IMAGE POTENTIAL AT A METAL WITH FINITE SCREENING LENGTH

Statement

A metal fills the half-space ζ < 0 and a dielectric of constant ε ≥ 1 fills ζ > 0. A point charge of magnitude e rests in the dielectric at the distance z from the interface. Its interaction energy with the charge it induces is

V(z) = −(e²/2ε) ∫₀^∞ dq exp(−2qz) (Q − εq)/(Q + εq),  Q = √(q² + k²).  (1)

Here k is the Thomas-Fermi wave number of the metal and 1/k is its screening length. Formulas are in Gaussian units; for numbers in SI, e² is replaced by e²/(4πε₀). The zero of V lies at z → ∞.

Three results follow from (1).

(a) Far from the metal, where kz is large at fixed ε,

V(z) ≈ −e² / [4ε(z + ε/k)].  (2)

This form agrees with (1) through the relative order 1/(kz)². The image plane lies at the depth ε/k inside the metal.

(b) For ε = 1 the energy is finite at the interface: V(0) = −e²k/3.

(c) For ε > 1 the energy turns repulsive close to the interface: zV(z) → +e²(ε − 1)/[4ε(ε + 1)] as z → 0.

Premises

The metal responds linearly. A potential φ induces in it the charge density −k²φ/(4π), its background has the dielectric constant 1, and its electrons end sharply at ζ = 0. The dielectric is local, holds no mobile carriers, and keeps its constant ε up to the interface. The interface carries no free sheet charge. The point charge is classical and static.

Common frame of both derivations

The potential is resolved into plane waves along the interface, with wave vector of magnitude q. In the dielectric, the component that solves Poisson's equation with the point charge and decays for ζ → ∞ is

φ(q,ζ) = (2πe/εq) [exp(−q|ζ − z|) + R exp(−q(ζ + z))].  (3)

In the metal the equation is φ″ = (q² + k²)φ, and the solution that decays for ζ → −∞ is

φ(q,ζ) = B exp(Qζ).  (4)

The reflection factor R and the amplitude B follow from two conditions at ζ = 0. The potential that the induced charge produces at the site of the point charge is the R term of (3), taken at ζ = z and integrated over d²q/(2π)²:

φ_ind = (e/ε) ∫₀^∞ dq R exp(−2qz).

The induced potential grows in proportion to the charge. Building up the charge from zero to e therefore costs half the product of final charge and final potential:

V = eφ_ind/2 = (e²/2ε) ∫₀^∞ dq R exp(−2qz).  (5)

WRONG ATTEMPT (its result is false for ε ≠ 1)

The potential is continuous at ζ = 0:

(2πe/εq) exp(−qz) (1 + R) = B.  (W1)

The slope of the potential is continuous as well:

(2πe/ε) exp(−qz) (1 − R) = QB.  (W2)

Dividing (W2) by (W1) gives q(1 − R) = Q(1 + R), and hence

R = −(Q − q)/(Q + q).  (W3)

For small q this is R ≈ −(1 − 2q/k). Inserted into (5), it gives

V ≈ −(e²/2ε) [1/(2z) − 1/(2kz²)] = −(e²/4εz) [1 − 1/(kz)].

To this order the bracket is 1/[1 + 1/(kz)], so the attempt ends with

V ≈ −e² / [4ε(z + 1/k)].  (W4, wrong)

The dielectric constant stands in the prefactor but is missing from the shift of the image plane.

The symptom

The charge in the metal gives the error away. Integrating −k²φ/(4π) over the metal with (4) gives the induced charge at wave number q,

N(q) = −k²B/(4πQ).  (6)

Its limit for q → 0 is the total charge induced in the metal. From (W1) and (W3), the attempt has B = 4πe exp(−qz)/[ε(Q + q)], so that

N(0) = −e/ε.

Poisson's equation demands another value. Its component at wave number q, integrated over all ζ without free charge at the interface, reads

4π[e + N(q)] = q² ∫ ε(ζ) φ(q,ζ) dζ,  (7)

where ε(ζ) is ε in the dielectric and 1 in the metal. The dielectric contributes

2πe [2 − exp(−qz) + R exp(−qz)]

to the right side. This vanishes for q → 0, because R → −1. The metal contributes q²B/Q, which vanishes too, because B stays finite. Hence N(0) must be −e.

The attempt also has R → −1 and a finite B, so (7) binds it in the same way. It nevertheless leaves the charge e(1 − 1/ε) unaccounted for. The contradiction disappears for ε = 1, which is why a test with vacuum in place of the dielectric does not reveal the slip.

The faulty line

The faulty line is (W2). Poisson's equation, integrated across a thin layer around ζ = 0, gives

ε φ′(0⁺) − φ′(0⁻) = −4πσ,

with σ the free sheet charge at the interface. Without such a charge, the normal component of the displacement is continuous, and the slope of φ jumps by the factor ε.

Setting the two slopes equal amounts to placing a sheet charge σ = −(ε − 1)QB/(4π) at the interface. With the attempt's own B, its total for q → 0 is −e(1 − 1/ε). This is exactly the charge missing from the metal. The attempt therefore treats an interface with an added sheet of free charge, contrary to the premises.

MENDED DERIVATION

Step 1: reflection factor. Continuity of the potential remains as in (W1). Continuity of the displacement replaces (W2):

ε · (2πe/ε) exp(−qz) (1 − R) = QB.  (8)

Dividing (8) by (W1) gives εq(1 − R) = Q(1 + R), and therefore

R = −(Q − εq)/(Q + εq),  B = 4πe exp(−qz)/(Q + εq).  (9)

Inserting R into (5) proves (1).

Step 2: the charge test. With B from (9), equation (6) becomes

N(q) = −e k² exp(−qz)/[Q(Q + εq)],

which tends to −e for q → 0. The symptom is gone. Equation (7) is now satisfied at every q.

Step 3: far from the metal. Small q governs the integral (1) at large z. Since Q = k + q²/(2k) + …, the fraction expands as

(Q − εq)/(Q + εq) = 1 − 2εq/k + 2ε²q²/k² + O(q³).  (10)

The fraction is bounded and smooth at q = 0, so Watson's lemma permits integration term by term. With u = ε/(kz),

∫₀^∞ dq exp(−2qz) (1 − 2εq/k + 2ε²q²/k²) = (1/2z)(1 − u + u²).

Thus

V = −(e²/4εz) [1 − u + u² + O((kz)⁻³)].

The expansion of 1/(1 + u) begins with the same three terms. Replacing the bracket by 1/(1 + u) gives (2) and proves (a).

Step 4: meaning of the shift. The same length follows from a uniform field. For q = 0 the metal potential is φ₀ exp(kζ), and continuity of the displacement gives kφ₀ = εφ′(0⁺). The straight line φ₀ + φ′(0⁺)ζ, which continues the potential of the dielectric into the metal, reaches zero at ζ = −ε/k. The factor ε enters because the slope just inside the metal is ε times the slope in the dielectric.

Step 5: the interface for ε = 1. At z = 0 the integrand of (1) is

(Q − q)/(Q + q) = k²/(Q + q)².

With q = k sinh t, one has Q + q = k exp(t) and dq = k cosh t dt. The integral becomes

k ∫₀^∞ exp(−2t) cosh t dt = (k/2)(1 + 1/3) = 2k/3.

Multiplication by −e²/2 gives V(0) = −e²k/3 and proves (b).

Step 6: the interface for ε > 1. The substitution p = 2qz turns (1) into

V(z) = −(e²/4εz) J,

J = ∫₀^∞ dp exp(−p) [√(p² + a²) − εp]/[√(p² + a²) + εp],  a = 2kz.  (11)

The fraction in J has a magnitude of at most 1. For a → 0 it tends to (1 − ε)/(1 + ε) at every p > 0. By dominated convergence J has the same limit, which proves (c). The repulsion arises because the metal does not screen components with q much larger than k: to these it presents its background constant 1, which is smaller than ε.

SIZE OF THE ERROR FOR Au AGAINST Si

The contact is represented by a model. The dielectric has the static dielectric constant of Si, ε = 11.7 (compiled value, Ioffe Institute, 300 K). The metal standing for Au has an assumed screening length 1/k = 0.06 nm. The energies below are therefore those of the model.

The correct shift is ε/k = 0.702 nm, while the slip gives 0.06 nm. The table lists energies in meV: the full integral (1), evaluated through (11), then the shifted form (2), then the wrong form (W4).

z in nm | full integral (1) | form (2) | wrong form (W4)
2 | −11.3 | −11.4 | −14.9
5 | −5.39 | −5.40 | −6.08
10 | −2.87 | −2.88 | −3.06

At each of these distances the wrong form makes the attraction too strong, and form (2) lies closer to the full integral than the wrong form does. Measured against the full integral, the wrong form overstates the depth by 32.5 % at 2 nm, by 12.8 % at 5 nm and by 6.40 % at 10 nm.

The ratio of the two closed forms shows how the error depends on distance:

V(W4)/V(2) − 1 = (ε − 1)/(kz + 1).

It falls off as 1/z at large z and grows with the dielectric constant.

Close to the interface the full integral (1) turns repulsive, while form (2) and the wrong form (W4) remain attractive; farther out form (2) merges with the full integral, and the wrong form still lies below both. The three energies are plotted against the distance z for the model contact, with ε = 11.7 and 1/k = 0.06 nm held fixed.

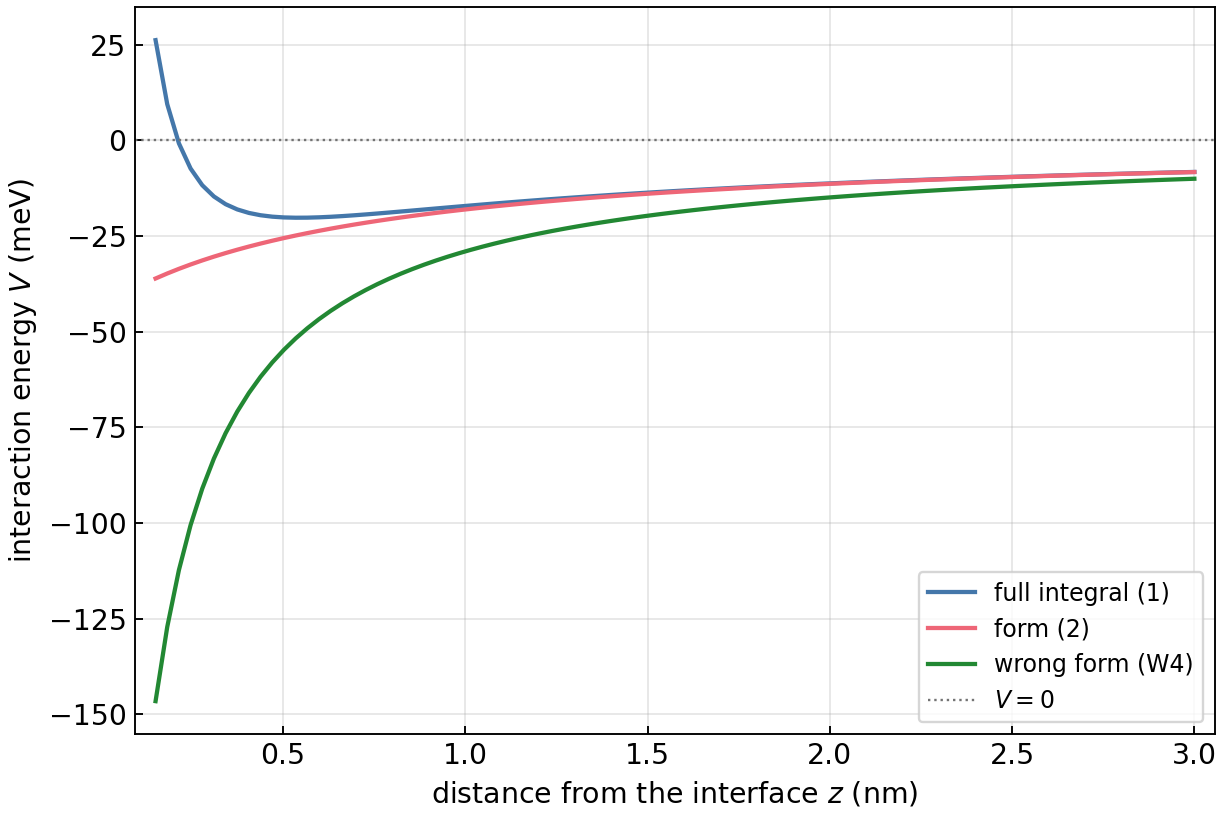

Effect on the Schottky barrier

Let a uniform field of magnitude E in the dielectric pull an electron away from the metal. The field also penetrates the metal: by Step 4, the potential at the interface is φ₀ = εE/k relative to the deep metal. With s = ε/k, the electron energy in the far form, relative to the barrier top without field and image force, is therefore

U(z) = −eE(z + s) − e²/[4ε(z + s)].

Setting dU/dz = 0 gives the position of the maximum,

z_m = √(e/(4εE)) − s,

provided that this is positive. The barrier is lowered by −U(z_m), which is

Δ = √(e³E/ε).  (12)

The shift s cancels from the lowering, but it moves the maximum toward the metal by ε/k. The slip, which sets the slopes equal for the uniform field as well, has φ₀ = E/k and s = 1/k. It leaves Δ unchanged and places the maximum too far from the metal by (ε − 1)/k.

For a field of 10000 V/cm, the lowering is Δ = 11.1 meV, and the correct shift gives z_m = 4.84 nm. The slip gives z_m = 5.49 nm, which is too large by 0.642 nm. At the correct z_m the image energy is −5.541 meV by the full integral and −5.547 meV by form (2).

Close to the interface the slip changes even the sign. Inserted into (5), the wrong factor (W3) gives the finite attraction −e²k/(3ε) at z = 0, whereas result (c) gives a repulsion that grows as 1/z.